# When occupations lag: the first correction to Mermin dynamics

Mermin's free energy at fixed electronic temperature $T_e$ is $A=E-T_eS$, with

$$S=-k_B\sum_i\left[f_i\ln f_i+(1-f_i)\ln(1-f_i)\right]$$

summed over spin orbitals. We examine the assumption that the occupations $f_i$ instantly make $A$ stationary at fixed mean electron number.

## Where the assumption enters

A classical ion has mass $M$, position $x$, velocity $v$ and kinetic energy $K$. Two uncoupled spin orbitals, independent of $x$, have energies $\pm gx$ with $g>0$. They share one electron on average, with occupations $f$ and $1-f$. Writing $\theta=k_BT_e$,

$$A(x,f)=gx(2f-1)+2\theta\left[f\ln f+(1-f)\ln(1-f)\right].$$

The ion feels the Hellmann–Feynman force, $M\dot v=-g(2f-1)=-\partial A/\partial x$.

**Predict:** which term survives in $d(K+A)/dt$?

The force terms cancel, leaving

$$\frac{d(K+A)}{dt}=\frac{\partial A}{\partial f}\dot f,\qquad \frac{\partial A}{\partial f}=2gx+2\theta L(f),$$

where $L(f)=\ln[f/(1-f)]$. The assumption enters here: it sets $\partial A/\partial f=0$. With $u=gx/2\theta$, the stationary occupation and free energy are

$$f_0=\tfrac12(1-\tanh u),\qquad A_0=-2\theta\ln(2\cosh u).$$

The force is then $-dA_0/dx$, and $K+A_0$ is conserved. Consequently $K+E$ follows $T_eS$, which rises from zero far away to $2\theta\ln2$ at the crossing.

## Let the occupations lag

Assume instead that a bath at $T_e$ relaxes the occupation with a constant time $\tau$:

$$\dot f=-\frac{f-f_0(x)}{\tau}.$$

**Predict:** can $K+A$ now increase?

Since $gx=-\theta L(f_0)$,

$$\frac{d(K+A)}{dt}=-\frac{2\theta}{\tau}(f-f_0)\left[L(f)-L(f_0)\right]\le0.$$

It cannot: $L$ is increasing, so the two differences share their sign.

**Predict:** how does the first correction to the force depend on velocity?

Suppose that initial transients have decayed, that $v$ changes little during $\tau$, and that $\eta=g|v|\tau/\theta\ll1$. Iterating $f=f_0-\tau\dot f$ once gives $f-f_0=-\tau v\,df_0/dx$. To first order in $\tau$, therefore,

$$M\dot v=-\frac{dA_0}{dx}-\gamma(x)v,\qquad \gamma(x)=\frac{\tau g^2}{2\theta}\operatorname{sech}^2u.$$

The correction is a friction peaked at the crossing. Expanding $L$ about $f_0$ in the loss rate gives, to the same order, $d(K+A)/dt=-\gamma v^2$.

## How large is it?

One passage with $v>0$ lowers $K+A$ by $W=\int\gamma v\,dx$.

**Predict:** raising $T_e$ lowers the friction peak. Does it lower $W$?

The peak falls as $1/\theta$ while its width grows as $\theta$. An ion driven at constant speed thus dissipates $2g\tau v$, independent of $T_e$.

Each doubling of $T_e$ makes the friction peak half as tall and twice as wide. The curves show $\gamma(x)$ at $T_e$ = 3000 K and at two and four times that temperature, for the assumed values $g$ = 1 eV/Å and $\tau$ = 1 fs. All three enclose the same area, $2g\tau$, which is the constant-speed loss divided by $v$.

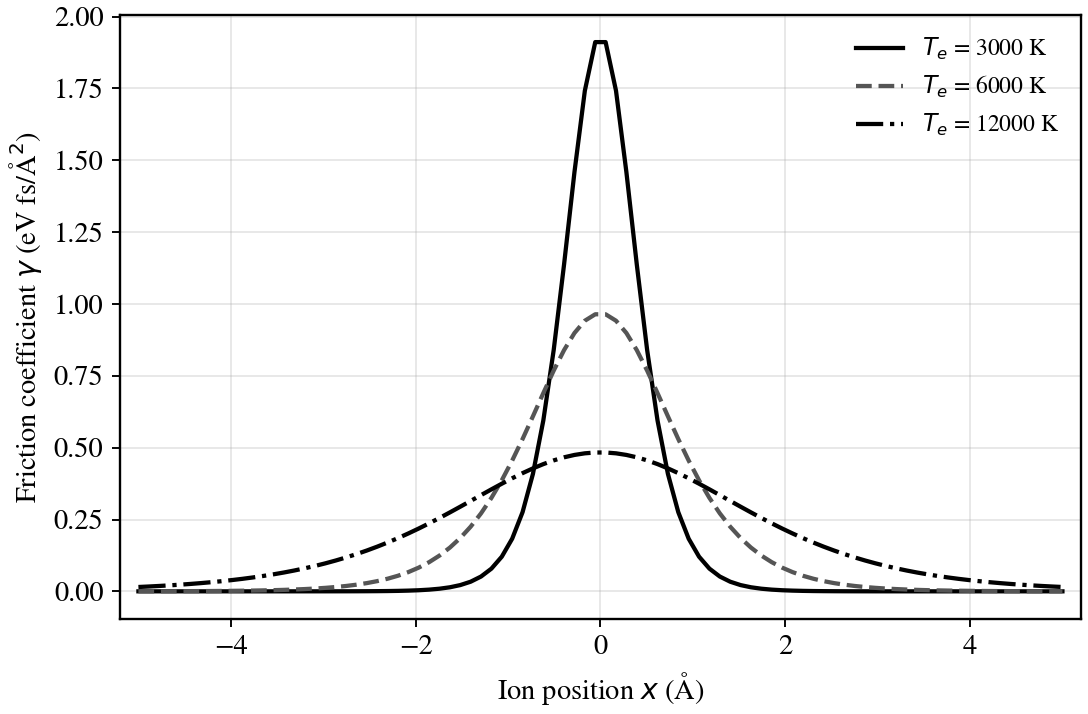

For a free ion crossing with speed $v_0$, take $W\ll K_0=Mv_0^2/2$. At first order we may use the speed that conserves $K+A_0$:

$$W=g\tau\int_{-\infty}^{\infty}\sqrt{v_0^2+\frac{4\theta}{M}\ln\cosh u}\;\operatorname{sech}^2u\,du.$$

This exceeds $2g\tau v_0$ and grows with $T_e$ at fixed $v_0$, because the ion moves faster on the flanks of the free-energy barrier.

Take the assumed model parameters $M$ = 28 amu, $g$ = 1 eV/Å, $\tau$ = 1 fs, $T_e$ = 3000 K and $v_0$ = 2000 m/s. At the crossing, $\eta$ = 0.0774.

| Quantity | Value (meV) |
|---|---|
| Constant-speed loss, $2g\tau v_0$ | 40 |
| Free-ion loss, $W$ | 44.8 |
| Entropy term at the crossing, $2\theta\ln2$ | 358 |
| Kinetic energy at the crossing, $K_0$ | 580 |

In this model one passage dissipates 7.7% of $K_0$. The entropy term's rise in $K+E$ is undone as the ion leaves the crossing, whereas the loss $W$ remains.